# How much of caesium's hyperfine integral lies inside the nucleus?

An s or p$_{1/2}$ electron couples to the nuclear magnetic moment through $R=\int PQ\,r^{-2}dr$, where $P$ and $Q$ are the large and small radial components. The curves show this integral collected from the centre out to $r$. They are computed for zero-energy waves around a bare point charge $Z=55$. Here $c$ is the speed of light, and dividing by $N^2$ gives all waves the same outer amplitude.

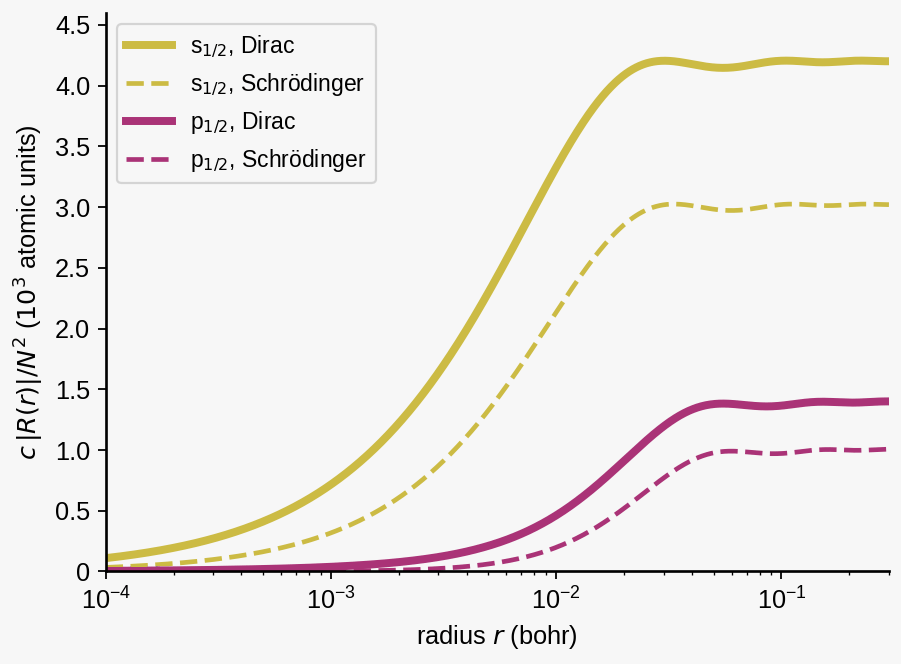

**1. By what factor does relativity enlarge each complete integral?**

Divide the right-hand plateau of each solid curve by that of its dashed partner. Both colours give about 1.4. At equal outer amplitude, the factor depends on $j$, not on $l$.

**2. Is the s-electron gain the same at $r=10^{-3}$ bohr?**

No, there the yellow curves differ by a factor slightly above 2. Near the centre the Dirac integral grows as $r^{2\gamma-1}$, with $\gamma=\sqrt{1-(\alpha Z)^2}\approx0.92$ and $\alpha$ the fine-structure constant. That is $r^{0.83}$, against $r^1$ for Schrödinger, so the ratio rises inwards.

**3. What share of the Dirac s integral comes from inside the nuclear radius, about 6 fm?**

This radius is $1.1\times10^{-4}$ bohr, almost the left edge. The height of the solid yellow curve there, divided by its plateau, gives 2–3%. A real nucleus spreads out its charge and magnetism, so this share indicates the scale of the correction, not its exact value.

**4. The solid magenta curve is too low to read at that edge. What is its share?**

Start where it is readable: about 0.12 at $r=3\times10^{-3}$ bohr. Close to the nucleus, the strong potential in the Dirac equation feeds the s-like $Q$ into $P$. Both then start as $r^\gamma$, so this integral also ends in the $r^{0.83}$ law. Going inwards by a factor of 30 divides it by $30^{0.83}\approx17$, leaving 0.007. Against the plateau of 1.4 this is 0.5%, an upper estimate, because the curve is still steeper than $r^{0.83}$ at the starting point. The p$_{1/2}$ electron is thus several times less sensitive to the nuclear interior.